Dear colleague,

The spontaneous emission line of a bulk emitter with Boltzmann carriers and $k$-conserving transitions has a shape fixed by two quantities, the gap $E_g$ and the carrier temperature $T$. Below I derive that shape, its peak, mean and full width at half maximum, and the corresponding width in wavelength. The last section puts in numbers for your InGaAsP emitter.

## Premises and conventions

1. The active medium is a uniform bulk layer with a direct gap. One conduction band and one valence band, each spin-degenerate, are isotropic and parabolic:
$$E_c(k)=E_c+\frac{\hbar^2k^2}{2m_c},\qquad E_v(k)=E_v-\frac{\hbar^2k^2}{2m_v},\qquad E_g=E_c-E_v .$$
Both masses are positive, and I use these forms at all $k$ in the integrals.
2. An electron recombines with a hole of the same $k$ and the same spin. The photon's wave vector is set to zero.
3. The momentum matrix element $\mathbf p_{cv}$ has the same squared length $|p|^2$ at every $k$ and for both spins. The refractive index $n_r$ is real and independent of photon energy.
4. Electrons and holes share one temperature $T$ and have quasi-Fermi levels $F_c$ and $F_v$. Both levels lie inside the gap, several $k_BT$ from their band edges, so that Boltzmann factors replace the Fermi functions.
5. States have sharp energies, and there is no Coulomb interaction between electron and hole.

The quantity $r_{sp}(E)$ is the number of photons emitted spontaneously per unit time, volume and photon energy. All wavelengths are vacuum wavelengths.

## Step 1: the emission rate of one pair

Let the upper state be full and the lower state empty, with separation $E=\hbar\omega$. The interaction is $(e/m_0)\,\mathbf A\cdot\mathbf p$, where $m_0$ is the free-electron mass. In a normalisation volume $V$, the vector potential for emission into an empty mode has squared amplitude $\hbar/(2\varepsilon_0n_r^2\omega V)$. The modes of both polarisations together have the density
$$\frac{V n_r^3\omega^2}{\pi^2c^3\hbar}$$
per unit photon energy.

The matrix element contains the projection of $\mathbf p_{cv}$ on the polarisation vector. For a given direction of propagation $\hat{\mathbf q}$, the squared projections on the two polarisations add up to $|p|^2-|\hat{\mathbf q}\cdot\mathbf p_{cv}|^2$. Averaged over directions this sum is $2|p|^2/3$, so the average per mode is $|p|^2/3$. Fermi's golden rule then gives
$$A(E)=\frac{2\pi}{\hbar}\,\frac{e^2}{m_0^2}\,\frac{\hbar}{2\varepsilon_0n_r^2\omega V}\,\frac{|p|^2}{3}\,\frac{Vn_r^3\omega^2}{\pi^2c^3\hbar}
=\frac{n_re^2|p|^2}{3\pi\varepsilon_0m_0^2c^3\hbar^2}\,E .$$
The volume has cancelled, and $A$ is proportional to $E$.

## Step 2: counting the pairs

Conservation of $k$ ties the photon energy to a single wave number. With the reduced mass defined by $1/m_r=1/m_c+1/m_v$,
$$E=E_c(k)-E_v(k)=E_g+\frac{\hbar^2k^2}{2m_r}.$$

There are two spin pairs for each $k$. The number of pairs per volume with wave number below $k$ is therefore
$$\frac{2}{(2\pi)^3}\,\frac{4\pi k^3}{3}=\frac{k^3}{3\pi^2},\qquad k=\frac{\sqrt{2m_r(E-E_g)}}{\hbar}.$$
Differentiation with respect to $E$ gives the joint density of states,
$$D(E)=\frac{1}{2\pi^2}\left(\frac{2m_r}{\hbar^2}\right)^{3/2}\sqrt{E-E_g}\,,\qquad E>E_g ,$$
and $D(E)=0$ below the gap. This is the origin of the square root in the line.

## Step 3: the occupations

Emission needs a filled upper state and an empty lower state. Their probabilities are
$$f_c=\frac{1}{1+e^{(E_c(k)-F_c)/k_BT}},\qquad 1-f_v=\frac{1}{1+e^{(F_v-E_v(k))/k_BT}} .$$
By premise 4 the exponentials in both denominators are large compared with 1, so
$$f_c(1-f_v)\simeq e^{-(E_c(k)-F_c)/k_BT}\,e^{-(F_v-E_v(k))/k_BT}=e^{(F_c-F_v-E)/k_BT}.$$

The electron and the hole each carry a part of the excess energy $E-E_g$, in a ratio set by the masses. The product of the two Boltzmann factors contains the sum of these parts, which is the whole excess. The exponential therefore falls with the full $k_BT$, whatever the mass ratio.

The error of this step can be bounded. If both quasi-Fermi levels are at least $d\,k_BT$ from their band edges, each Fermi function equals its Boltzmann factor divided by a number between 1 and $1+e^{-d}$. The true product thus lies between $(1+e^{-d})^{-2}$ and 1 times the Boltzmann product, at every $k$.

## Step 4: the lineshape

Multiplying the three factors gives
$$r_{sp}(E)=A(E)\,D(E)\,e^{(F_c-F_v-E)/k_BT}.$$
I now add a sixth premise: $k_BT\ll E_g$, so that $A(E)$ may be replaced by $A(E_g)$ across the line. Then
$$r_{sp}(E)=K\sqrt{E-E_g}\;e^{-(E-E_g)/k_BT},\qquad
K=\frac{A(E_g)}{2\pi^2}\left(\frac{2m_r}{\hbar^2}\right)^{3/2}e^{(F_c-F_v-E_g)/k_BT}.$$

The masses, the matrix element and the quasi-Fermi levels have all gone into the height $K$. Within the premises, stronger injection at fixed $T$ and $E_g$ raises the line without changing its shape.

With the scaled excess energy $x=(E-E_g)/k_BT$, the shape is $s(x)=\sqrt{x}\,e^{-x}$.

## Step 5: peak and mean

The logarithm $\ln s=\tfrac12\ln x-x$ has the derivative $1/(2x)-1$. It is positive below $x=\tfrac12$ and negative above, so the line has a single maximum, at
$$E_p=E_g+\tfrac12k_BT .$$

For the mean, use $\int_0^\infty x^{a-1}e^{-x}\,dx=\Gamma(a)$ and $\Gamma(a+1)=a\,\Gamma(a)$:
$$\langle x\rangle=\frac{\int_0^\infty x^{3/2}e^{-x}\,dx}{\int_0^\infty x^{1/2}e^{-x}\,dx}=\frac{\Gamma(5/2)}{\Gamma(3/2)}=\frac32,\qquad \langle E\rangle=E_g+\tfrac32k_BT .$$
The mean lies above the peak by $k_BT$. This difference gives you the carrier temperature without a value for the gap.

The same integrals show what the sixth premise does to the mean. Keeping $A(E)\propto E$ multiplies $s(x)$ by $1+tx$, up to a constant, with $t=k_BT/E_g$. The mean becomes
$$\langle x\rangle_t=\frac{\Gamma(5/2)+t\,\Gamma(7/2)}{\Gamma(3/2)+t\,\Gamma(5/2)}=\frac{\tfrac32+\tfrac{15}{4}t}{1+\tfrac32t}=\frac32+\frac{3t}{2+3t}.$$
The last term is the upward shift of the mean in units of $k_BT$, and it vanishes as $t\to0$.

## Step 6: full width at half maximum

The peak height is $s(\tfrac12)=\sqrt{1/2}\;e^{-1/2}$. At half height,
$$\tfrac12\ln x-x=-\ln2-\tfrac12\ln2-\tfrac12 .$$
Multiply by $-2$ and put $u=2x$. The result is
$$u-\ln u=1+2\ln2 .$$
The left side falls from infinity to 1 as $u$ goes from 0 to 1, then rises to infinity. The right side exceeds 1, so there is one root on each side of $u=1$. Solved numerically, the two roots correspond to
$$x_1=0.0509,\qquad x_2=1.85.$$
The full width is therefore
$$\Delta E=(x_2-x_1)\,k_BT=w\,k_BT,\qquad w=1.80.$$

The line is asymmetric: $x_1$ is closer to the peak at $\tfrac12$ than $x_2$ is. The steep side faces the gap, and the long tail points to high photon energy.

## Step 7: the width in wavelength

Let $E_1=E_g+x_1k_BT$ and $E_2=E_g+x_2k_BT$ be the half-height energies. Since $\lambda=hc/E$, they are separated in wavelength by
$$\Delta\lambda=\frac{hc}{E_1}-\frac{hc}{E_2}=\frac{hc\,\Delta E}{E_1E_2}.$$
Both energies differ from $E_p$ by amounts of order $k_BT$. To leading order in $k_BT/E_p$ the product $E_1E_2$ becomes $E_p^2=(hc/\lambda_p)^2$, and
$$\Delta\lambda\simeq\frac{w\,k_BT\,\lambda_p^2}{hc},\qquad \lambda_p=\frac{hc}{E_p}.$$

One convention matters when you compare this with a recorded spectrum. Here $\lambda_p$ and $\Delta\lambda$ belong to the peak and half-height points of the curve per unit photon energy. Because $|dE/d\lambda|=hc/\lambda^2$, a photon count per unit wavelength must first be multiplied by $\lambda^2/(hc)$. If your instrument gives power instead of photon number, divide by $E$ as well. The comparison also presumes that the fraction of photons collected is the same across the line.

Step 7 gives the width in wavelength both as the full difference $hc/E_1-hc/E_2$ and to leading order, and the two are plotted here against the carrier temperature, with the peak held at $\lambda_p=1300$ nm. The leading-order line lies above the full difference, and the two separate further as $T$ rises.

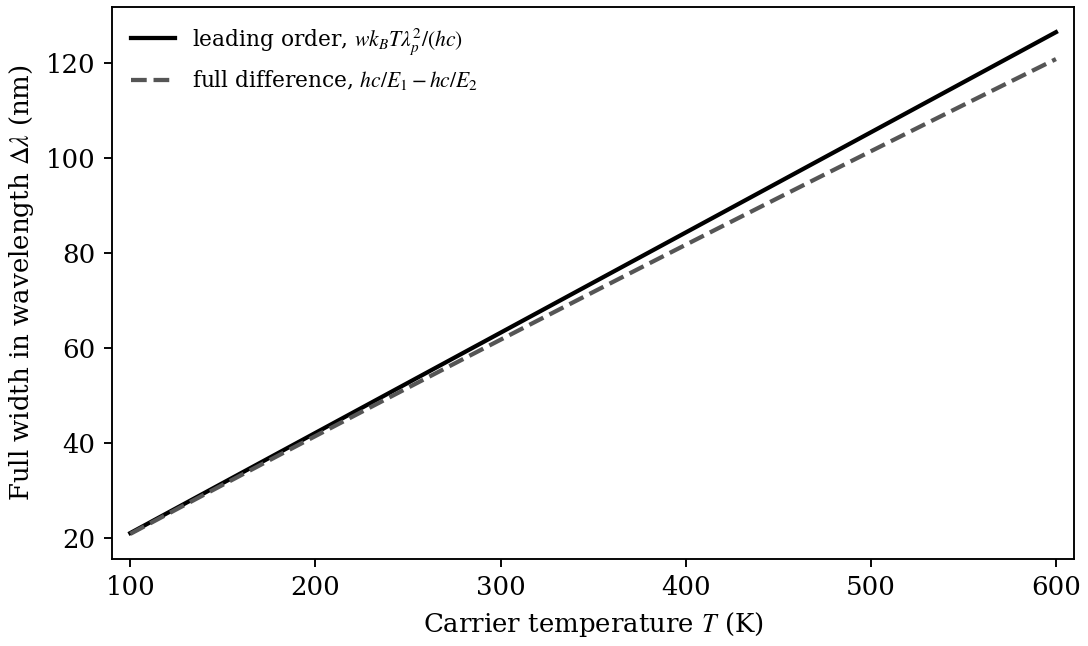

## Your emitter at 1300 nm

Take an InGaAsP layer at $T=300$ K that satisfies the premises, with $\lambda_p=1300$ nm. I have no measured gap for it, so the gap below is the value the model infers from $\lambda_p$ through $E_g=hc/\lambda_p-\tfrac12k_BT$.

| Quantity | Value |
|---|---|
| Thermal energy $k_BT$ | 25.9 meV |
| Peak energy $E_p$ | 0.9537 eV |
| Inferred gap $E_g$ | 0.9408 eV |
| Mean energy $\langle E\rangle$ | 0.9796 eV |
| Full width $\Delta E$ | 46.4 meV |
| Half-height wavelengths $hc/E_1$, $hc/E_2$ | 1316.0 nm, 1254.2 nm |

The leading-order formula gives
$$\Delta\lambda\simeq\frac{w\,k_BT\,\lambda_p^2}{hc}=63.3\ \text{nm},$$
while the difference of the two half-height wavelengths is 61.8 nm. The leading-order value is larger by 2.4 %.

Two of the approximations can be given a size here. Keeping the factor $E$ in the emission rate would move the mean up by 1.02 meV. For the occupations, I assume that both quasi-Fermi levels are at least 4 $k_BT$ from their band edges. The true occupation product then falls below the Boltzmann product by at most 3.6 % at any photon energy in the line.